# How is the helical edge state of the BHZ model derived, and when does it exist?

I am working with the Bernevig–Hughes–Zhang (BHZ) Hamiltonian

$$H=\begin{pmatrix}h(\mathbf k)&0\\0&h^*(-\mathbf k)\end{pmatrix},\qquad h(\mathbf k)=C-Dq^2+A(k_x\sigma_x+k_y\sigma_y)+(M-Bq^2)\sigma_z ,$$

where $q^2=k_x^2+k_y^2$ and the $\sigma_i$ are Pauli matrices. I would like to solve it on a half plane with a hard wall, without setting $D=0$ and without expanding in the momentum along the edge. Where does the condition $M/B>0$ come from, and is it sufficient? What are the dispersion and the decay constants for arbitrary signs of $A$ and $B$? And what happens to the crossing of the edge branches in a HgTe-type ribbon 200 nm wide, where the states of the two edges overlap?

## Answer

The wall forces the edge state to be a constant spinor times a single scalar function. That reduces the differential equation to two $2\times2$ algebraic conditions, which give the spinor, the energy and the decay constants.

### Premises

- The constants $A,B,C,D,M$ are real, with $A\neq0$, $M\neq0$ and $D^2\neq B^2$. The continuum Hamiltonian is taken as the definition of the model at all wave vectors.
- The sample fills $y>0$. The hard wall means that all components of the wave function vanish at $y=0$.
- The two blocks, labelled $\uparrow$ and $\downarrow$, are uncoupled. I solve the upper block $h$ first.
- The wave number $k=k_x$ along the edge is conserved. An edge state is a solution $e^{ikx}\psi(y)$ with $\psi(0)=0$ and $\psi\to0$ as $y\to\infty$.

### 1. The form of a bound solution

Replace $k_y$ by $-i\partial_y$ and define $K=D+B\sigma_z$. The Schrödinger equation is

$$\left[C+M\sigma_z+Ak\sigma_x-K(k^2-\partial_y^2)-iA\sigma_y\partial_y\right]\psi=E\psi .\tag{1}$$

Since $\det K=D^2-B^2\ne0$, this system has four independent solutions. A trial solution proportional to $e^{-\lambda y}$ has $q^2=k^2-\lambda^2$, and its determinant vanishes when

$$\left[E-C+D(k^2-\lambda^2)\right]^2=A^2(k^2-\lambda^2)+\left[M-B(k^2-\lambda^2)\right]^2 .\tag{2}$$

This is a quadratic equation for $\lambda^2$. Its four roots come in pairs $\pm\lambda$, so at most two of them, counted with multiplicity, have a positive real part.

A single exponential cannot vanish at the wall. An edge state therefore needs two decaying roots $\lambda_1,\lambda_2$, and $\psi(0)=0$ requires the spinors multiplying the two exponentials to be equal and opposite. Hence

$$\psi(y)=u\,f(y),\qquad f(y)=\frac{e^{-\lambda_2y}-e^{-\lambda_1y}}{\lambda_1-\lambda_2},\tag{3}$$

with a constant spinor $u$. For a double root the decaying solutions have the form $(u_0+uy)e^{-\lambda y}$. The wall sets $u_0=0$, which leaves the limit of (3) as $\lambda_1\to\lambda_2$, so this case is included.

Introduce the sum and the product of the decay constants,

$$S=\lambda_1+\lambda_2,\qquad P=\lambda_1\lambda_2 .$$

Each $\lambda_j$ obeys $\lambda^2-S\lambda+P=0$, and therefore

$$f''=-Sf'-Pf,\qquad f(0)=0,\qquad f'(0)=1 .$$

Insert (3) into (1) and eliminate $f''$. The initial values show that $f$ and $f'$ are linearly independent, so their coefficients vanish separately:

$$(SK+iA\sigma_y)\,u=0,\tag{4}$$

$$\left[C-E+M\sigma_z+Ak\sigma_x-(k^2+P)K\right]u=0 .\tag{5}$$

Conversely, any solution of (4) and (5) with $\operatorname{Re}\lambda_{1,2}>0$ is an edge state.

### 2. The spinor

Written out, (4) reads

$$\begin{pmatrix}S(B+D)&A\\-A&-S(B-D)\end{pmatrix}u=0 .$$

A nonzero $u$ requires $S^2(B^2-D^2)=A^2$. If $|D|>|B|$, then $S$ is imaginary, which contradicts $\operatorname{Re}\lambda_{1,2}>0$. So the first condition for an edge state is

$$|D|<|B|,\qquad\text{and then}\qquad S=\frac{|A|}{\sqrt{B^2-D^2}} .\tag{6}$$

I assume $|D|<|B|$ from here on. Define $d=D/B$ and $\eta=\operatorname{sgn}(AB)$, so that (6) becomes $A=\eta BS\sqrt{1-d^2}$. The first row of the matrix gives $u_2/u_1=-S(B+D)/A=-\eta\sqrt{(1+d)/(1-d)}$. The normalised spinor $u$ and a unit spinor $w$ orthogonal to it are

$$u=\frac1{\sqrt2}\begin{pmatrix}\sqrt{1-d}\\-\eta\sqrt{1+d}\end{pmatrix},\qquad w=\frac1{\sqrt2}\begin{pmatrix}\eta\sqrt{1+d}\\\sqrt{1-d}\end{pmatrix}.$$

Neither $S$ nor $u$ depends on $k$.

### 3. The energy and the decay constants

Equation (5) is equivalent to its two projections on $u$ and $w$. The matrix elements needed are

$$u^\dagger\sigma_zu=-d,\qquad u^\dagger\sigma_xu=-\eta\sqrt{1-d^2},\qquad u^\dagger Ku=D-Bd=0,$$

$$w^\dagger\sigma_zu=\eta\sqrt{1-d^2},\qquad w^\dagger\sigma_xu=-d,\qquad w^\dagger Ku=\eta B\sqrt{1-d^2}.$$

Because $u^\dagger Ku=0$, the projection on $u$ contains neither $k^2$ nor $P$. It gives

$$E(k)=C-Md-\eta A\sqrt{1-d^2}\,k=E_0-BS(1-d^2)\,k,\qquad E_0=C-\frac{DM}{B}.\tag{7}$$

The dispersion is thus linear, although no expansion in $k$ has been made.

The projection on $w$ gives

$$\eta\sqrt{1-d^2}\,\left[M-B(k^2+P)\right]-Adk=0 .$$

Substituting $A=\eta BS\sqrt{1-d^2}$ and solving for $P$,

$$P(k)=\frac MB-k^2-Sdk,\qquad \lambda_{1,2}=\frac S2\pm\sqrt{\frac{S^2}{4}-P(k)} .\tag{8}$$

There are three cases:

- For $0<P\le S^2/4$ both roots are real and positive.
- For $P>S^2/4$ they are complex conjugates with real part $S/2$, and $f$ decays while oscillating.
- For $P\le0$ one root is zero or negative, and there is no edge state.

An edge state at wave number $k$ therefore exists if and only if $P(k)>0$. Its normalisation follows from $\int_0^\infty f^2\,dy=1/(2SP)$.

### 4. Where $M/B>0$ comes from

At $k=0$ we have $P=M/B$, so a state at $k=0$ exists if and only if $M/B>0$. For general $k$, the condition $P>0$ selects the window

$$k_-<k<k_+,\qquad k_\pm=-\frac{Sd}{2}\pm\sqrt{\frac{S^2d^2}{4}+\frac MB},\qquad k_+k_-=-\frac MB .\tag{9}$$

For $D\neq0$ this window is also open in the range $-S^2d^2/4<M/B<0$. To tell the two situations apart, compare the branch with the bulk bands,

$$E_\pm(q)=C-Dq^2\pm\sqrt{A^2q^2+m^2},\qquad m=M-Bq^2 .$$

They satisfy $E_\pm-E_0=dm\pm\sqrt{A^2q^2+m^2}$. Since $|d|<1$ and $M\ne0$, the upper band lies above $E_0$ and the lower band below it, and they run to $\pm\infty$ at large $q$. The bulk thus has a gap that contains $E_0$.

At either end of the window $P=0$, which means $M-Bk^2=BSdk$. Equation (7) then gives

$$E-C+Dk^2=-d(M-Bk^2)-BS(1-d^2)k=-BSk ,$$

while

$$A^2k^2+(M-Bk^2)^2=B^2S^2k^2\left[(1-d^2)+d^2\right]=(BSk)^2 .$$

Each end of the branch therefore lies on a bulk band at $k_y=0$: on the upper band if $Bk<0$, and on the lower band if $Bk>0$.

For $M/B>0$, the ends $k_\pm$ have opposite signs. The branch joins the lower band to the upper band and passes once through every energy in the gap. For $M/B<0$, the ends have the same sign if the window is open at all. The branch is then a straight segment between two energies of the same band, so it does not enter the gap.

### 5. The second block and the result

In real space the lower block is the complex conjugate of the upper block. If $e^{ikx}\psi(y)$ is an edge state of the upper block, then $e^{-ikx}\psi^*(y)$ is an edge state of the lower block with the same energy, so $E_\downarrow(k)=E_\uparrow(-k)$. The two states are Kramers partners under the time reversal $\Theta(\psi_\uparrow,\psi_\downarrow)=(-\psi_\downarrow^*,\psi_\uparrow^*)$, for which $\Theta^2=-1$.

Under the stated premises, **edge states inside the bulk gap exist if and only if $|D|<|B|$ and $M/B>0$.** Their energies are

$$\boxed{E_{\uparrow,\downarrow}(k)=C-\frac{DM}{B}\mp\operatorname{sgn}(B)\,|A|\sqrt{1-\frac{D^2}{B^2}}\;k}\tag{10}$$

with the upper sign for $\uparrow$ in the window (9), and the lower sign for $\downarrow$ in the mirrored window. The decay constants at $k=0$ are

$$\boxed{\lambda_{1,2}=\frac{|A|}{2\sqrt{B^2-D^2}}\pm\sqrt{\frac{A^2}{4(B^2-D^2)}-\frac MB}}\tag{11}$$

The two branches cross at $k=0$ and travel in opposite directions with speed $v=|A|\sqrt{1-d^2}/\hbar$. The direction of motion is tied to the block label, which is the meaning of "helical".

### 6. A ribbon with two walls

Now put hard walls at $y=\pm W/2$, and take $0<M/B<S^2/4$, so that the roots (11) are real with $\lambda_1>\lambda_2$.

The identity $\sigma_zh(\mathbf k)\sigma_z=h(-\mathbf k)$ maps a state on one edge to a state on the opposite edge with $k$ reversed. Within one block, the branches of the two separate edges thus have opposite slopes and meet at $k=0$. I calculate their splitting at that point. The lower block, being the complex conjugate, has the same levels there.

At $k=0$, the operation $\sigma_z$ combined with $y\to-y$ commutes with the Hamiltonian. The solutions with eigenvalue $p=+1$ and $p=-1$ are, respectively, combinations of

$$\begin{pmatrix}\cosh\lambda_jy\\r_j\sinh\lambda_jy\end{pmatrix}\qquad\text{and}\qquad\begin{pmatrix}\sinh\lambda_jy\\r_j\cosh\lambda_jy\end{pmatrix},\qquad j=1,2 .$$

Here $\lambda_j$ are the positive roots of (2) at the energy in question. With $\varepsilon=E-C$ and $B_\pm=B\pm D$, the two rows of (1) give, for either $p$,

$$M+B_+\lambda_j^2-\varepsilon=A\lambda_jr_j,\qquad M+B_-\lambda_j^2+\varepsilon=\frac{A\lambda_j}{r_j}.\tag{12}$$

Both components must vanish at $y=W/2$, and the symmetry then takes care of the other wall. Setting the determinant of these two conditions to zero gives

$$\frac{r_1}{r_2}=\left[\frac{\tanh(\lambda_2W/2)}{\tanh(\lambda_1W/2)}\right]^{p}.\tag{13}$$

For $\lambda_2W\gg1$ this can be solved to first order in $e^{-\lambda_jW}$. At $E=E_0$ we have $\varepsilon=-Md$ and $M/B+\lambda_j^2=S\lambda_j$. Equation (12) then gives $Ar_j=B_+S$ and $A/r_j=B_-S$ for both $j$, so $r_1=r_2$, as for a single wall.

Differentiate (12) with respect to $E$ at this point. Writing $\dot\lambda=d\lambda/dE$ and $\rho=d\ln|r|/dE$, and dividing the two equations by $B_+$ and $B_-$,

$$(2\lambda-S)\dot\lambda-S\lambda\rho=\frac1{B_+},\qquad(2\lambda-S)\dot\lambda+S\lambda\rho=-\frac1{B_-}.$$

Subtraction gives $\rho_j=-1/[BS(1-d^2)\lambda_j]$. With $\lambda_1\lambda_2=M/B$, the logarithm of the left side of (13) is therefore, to first order,

$$\ln\frac{r_1}{r_2}=(\rho_1-\rho_2)(E-E_0)=\frac{\lambda_1-\lambda_2}{MS(1-d^2)}\,(E-E_0).$$

On the right side, $\ln\tanh(\lambda W/2)\simeq-2e^{-\lambda W}$ gives $-2p(\lambda_1-\lambda_2)f(W)$. Equating the two yields $E_p\simeq E_0-2pMS(1-d^2)f(W)$. The crossing is replaced by two levels separated by

$$\Delta\simeq4|M|\,S\left(1-\frac{D^2}{B^2}\right)\frac{e^{-\lambda_2W}-e^{-\lambda_1W}}{\lambda_1-\lambda_2},\tag{14}$$

with $\lambda_{1,2}$ taken from (11).

### 7. Numbers for the ribbon

Take $W$ = 200 nm and choose the energy zero so that $C=0$. To model a HgTe-type quantum well I assume the round parameters $A$ = 360 meV nm, $B$ = −700 meV nm², $D$ = −500 meV nm² and $M$ = −10 meV. The results below belong to this model and are not measured properties of HgTe.

These parameters satisfy $|D|<|B|$ and $0<M/B<S^2/4$, with $d$ = 0.714 and $S$ = 0.735 nm⁻¹. For a single edge, (9)–(11) give:

| Quantity | Value |
|---|---|
| Crossing energy $E_0$ | 7.14 meV |
| Speed $v$ | 3.83 × 10⁵ m/s |
| Window of the $\uparrow$ branch | −0.551 to 0.0259 nm⁻¹ |
| Short decay length $1/\lambda_1$ | 1.40 nm |
| Long decay length $1/\lambda_2$ | 50.0 nm |

The long decay length sets the overlap of the two edges: $\lambda_2W$ = 4.00, so $e^{-\lambda_2W}$ = 0.0184. The first-order formula (14) gives $\Delta$ = 0.381 meV.

Solving (13) numerically, with the energy dependence of $\lambda_j$ and $r_j$ kept, puts the two levels at 6.967 meV ($p=-1$) and 7.352 meV ($p=+1$). Their separation differs from (14) by 1.3 percent. In this model ribbon, the overlap of the edges splits the helical crossing at $k=0$ by **0.386 meV**.

The plot below shows the splitting at $k=0$ against the ribbon width for the same $A$, $B$, $D$ and $M$, from the numerical solution of (13) and from the first-order formula (14), with $W$ = 200 nm marked. For wide ribbons the two curves merge into a straight line on the logarithmic scale, because the splitting falls as $e^{-\lambda_2W}$ with the long decay length $1/\lambda_2$ = 50.0 nm. In narrower ribbons, where $\lambda_2W$ is no longer large, (14) underestimates the splitting.

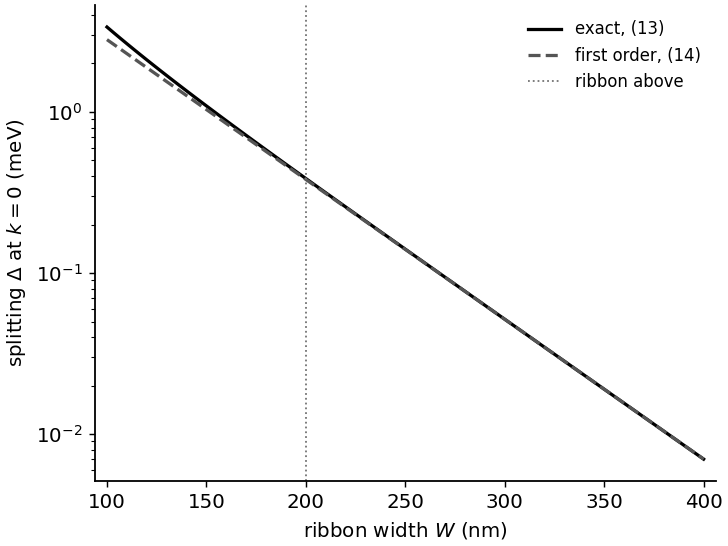

